\subsection*{Problem: conversion of a B-staged prepreg from its glass transition}

A prepreg for a laminate substrate consists of glass cloth and a partly cured thermosetting resin. A heating scan gives the glass transition temperature of the resin as $T_g=300$~K. The resin is a model system with these assumed parameters:
\begin{itemize}
\item glass transition of the unreacted monomer mixture: $T_{g0}=260$~K;
\item glass transition of the fully cured network: $T_{g1}=440$~K;
\item heat-capacity step of the monomer mixture: $\Delta c_0=0.50$~J/(g\,K);
\item heat-capacity step of the network: $\Delta c_1=0.25$~J/(g\,K).
\end{itemize}
Each step is the specific heat capacity of the liquid or rubber minus that of the glass, at constant pressure and per gram of resin. Temperatures are absolute.

Find (a) the conversion $\alpha$ of the resin, (b) the conversion that the linearised DiBenedetto relation returns for the same reading, (c) the change in $\alpha$ caused by a change of 2~K in the reading, and (d) the glass transition temperature to which further B-staging must bring the resin for a conversion of 0.50.

\subsection*{Result}

Define
\begin{equation}
\lambda=\frac{\Delta c_1}{\Delta c_0},\qquad
y=\ln\frac{T_g}{T_{g0}},\qquad
Y=\ln\frac{T_{g1}}{T_{g0}} .
\label{eq:defs}
\end{equation}
Entropy continuity at the glass transition gives
\begin{equation}
\frac{y}{Y}=\frac{\lambda\alpha}{1-(1-\lambda)\alpha},
\qquad
\alpha=\frac{y}{y+\lambda(Y-y)} .
\label{eq:log}
\end{equation}
To leading order in $(T_{g1}-T_{g0})/T_{g0}$ this becomes the DiBenedetto relation
\begin{equation}
\frac{T_g-T_{g0}}{T_{g1}-T_{g0}}=\frac{\lambda\alpha}{1-(1-\lambda)\alpha} .
\label{eq:dib}
\end{equation}
For the prepreg, equation (\ref{eq:log}) gives $\alpha=0.428$ and equation (\ref{eq:dib}) gives 0.364.

\subsection*{Premises}

\begin{enumerate}
\item The resin cures by addition without loss of mass. At conversion $\alpha$ it is treated as a mixture of a mass fraction $\alpha$ of full network and a mass fraction $1-\alpha$ of monomer.
\item The entropy of mixing is the same in the glass and in the liquid or rubber.
\item Pressure is fixed, and conversion does not change during the scan.
\item The steps $\Delta c_0$ and $\Delta c_1$ are positive and constant between $T_{g0}$ and $T_{g1}$. Along each branch, glass or liquid, the specific entropy obeys $ds=c\,dT/T$.
\item The entropy of each component, and that of the mixture, is continuous at its own glass transition.
\item The glass cloth has no transition in this range. At any given temperature it therefore contributes the same entropy to the glass and liquid branches, and cancels from the balance.
\end{enumerate}

\subsection*{Proof}

Let $s_i^{\ell}$ and $s_i^{g}$ be the specific entropies of component $i$ on the liquid and glass branches, with $i=0$ for monomer and $i=1$ for network. They are equal at $T_{gi}$. Integration of $ds=c\,dT/T$ along both branches from $T_{gi}$ to $T$ gives
\begin{equation}
s_i^{\ell}(T)-s_i^{g}(T)=\int_{T_{gi}}^{T}\frac{\Delta c_i}{T'}\,dT'
=\Delta c_i\ln\frac{T}{T_{gi}} .
\label{eq:branch}
\end{equation}
The entropy of the mixture on either branch is the mass-weighted sum of the component entropies plus the entropy of mixing. The mixing term cancels when the branches are subtracted, and continuity at $T=T_g$ requires
\begin{equation}
(1-\alpha)\,\Delta c_0\ln\frac{T_g}{T_{g0}}
+\alpha\,\Delta c_1\ln\frac{T_g}{T_{g1}}=0 .
\label{eq:balance}
\end{equation}
Since $\ln(T_g/T_{g1})=y-Y$, division by $\Delta c_0$ leaves
\begin{equation}
(1-\alpha)\,y=\lambda\alpha\,(Y-y) .
\end{equation}
Collecting the terms in $y$ gives the first form of equation (\ref{eq:log}); collecting the terms in $\alpha$ gives the second.

For the linearised relation, set
\begin{equation}
U=\frac{T_{g1}-T_{g0}}{T_{g0}},\qquad
q=\frac{T_g-T_{g0}}{T_{g1}-T_{g0}},
\end{equation}
so that $y=\ln(1+qU)$ and $Y=\ln(1+U)$. At fixed $q$,
\begin{equation}
\lim_{U\to0}\frac{\ln(1+qU)}{\ln(1+U)}=q .
\end{equation}
Replacing $y/Y$ by $q$ in equation (\ref{eq:log}) yields equation (\ref{eq:dib}), whose inverse is
\begin{equation}
\alpha_{\mathrm{lin}}=\frac{T_g-T_{g0}}{(T_g-T_{g0})+\lambda(T_{g1}-T_g)} .
\label{eq:lininv}
\end{equation}
The logarithm is concave, so $\ln(1+qU)>q\ln(1+U)$ for $0<q<1$ and $U>0$. Hence $y/Y>q$. With $r=y/Y$, the conversion $\alpha=r/[r+\lambda(1-r)]$ increases with $r$, so $\alpha_{\mathrm{lin}}<\alpha$ for every reading between $T_{g0}$ and $T_{g1}$.

\subsection*{Solution with numbers}

\textbf{(a) Conversion.} The ratio of the steps is
\begin{equation}
\lambda=\frac{0.25\ \mathrm{J/(g\,K)}}{0.50\ \mathrm{J/(g\,K)}}=0.500 .
\end{equation}
The logarithms are
\begin{equation}
y=\ln\frac{300\ \mathrm{K}}{260\ \mathrm{K}}=0.1431,\qquad
Y=\ln\frac{440\ \mathrm{K}}{260\ \mathrm{K}}=0.5261 .
\end{equation}
Equation (\ref{eq:log}) then gives
\begin{equation}
\alpha=\frac{0.1431}{0.1431+0.500\,(0.5261-0.1431)}=0.428 .
\end{equation}
As a check, the two terms of equation (\ref{eq:balance}) have equal magnitude:
\begin{equation}
(1-\alpha)\Delta c_0\,y=0.0409\ \mathrm{J/(g\,K)},\qquad
\alpha\Delta c_1(Y-y)=0.0409\ \mathrm{J/(g\,K)} .
\end{equation}

\textbf{(b) Linearised relation.} Equation (\ref{eq:lininv}) gives
\begin{equation}
\alpha_{\mathrm{lin}}=\frac{40.0\ \mathrm{K}}{40.0\ \mathrm{K}+0.500\times 140\ \mathrm{K}}=0.364 .
\end{equation}
This is lower than the result of (a) by 0.064. Here $U=0.692$.

The logarithmic curve lies above the linearised one at every reading between $T_{g0}$ and $T_{g1}$, and the two meet at these end points. Both conversions are plotted against $T_g$ with $T_{g0}=260$~K, $T_{g1}=440$~K and $\lambda=0.500$ held fixed; the vertical line marks the measured $T_g=300$~K.

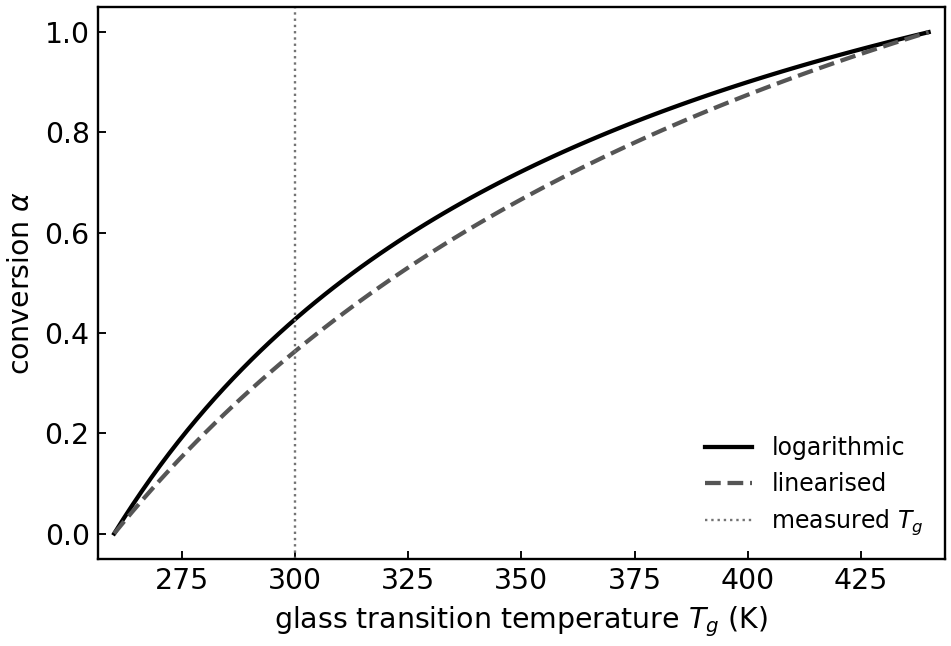

\textbf{(c) Sensitivity to the reading.} Differentiating equation (\ref{eq:log}) with $dy/dT_g=1/T_g$ gives
\begin{equation}
\frac{d\alpha}{dT_g}=\frac{\lambda Y}{T_g\,[\,y+\lambda(Y-y)\,]^2}
=0.0078\ \mathrm{K^{-1}} .
\end{equation}
To first order, a change of 2~K in $T_g$ changes $\alpha$ by
\begin{equation}
\delta\alpha=\frac{d\alpha}{dT_g}\,\delta T_g=0.016 .
\end{equation}
The difference between the logarithmic and linearised results is larger than this change, so conversion is calculated here from the logarithmic form.

\textbf{(d) Target for further B-staging.} Solving the first form of equation (\ref{eq:log}) for temperature gives
\begin{equation}
T_g=T_{g0}\exp\!\left[\frac{\lambda\alpha\,Y}{1-(1-\lambda)\alpha}\right] .
\end{equation}
At $\alpha=0.50$ this is $T_g=309.8$~K. The B-stage must therefore raise the glass transition by 9.8~K from its measured value.

\textbf{Answers for the model resin:} (a) $\alpha=0.428$; (b) $\alpha_{\mathrm{lin}}=0.364$; (c) $\delta\alpha=0.016$ for 2~K; (d) $T_g=309.8$~K.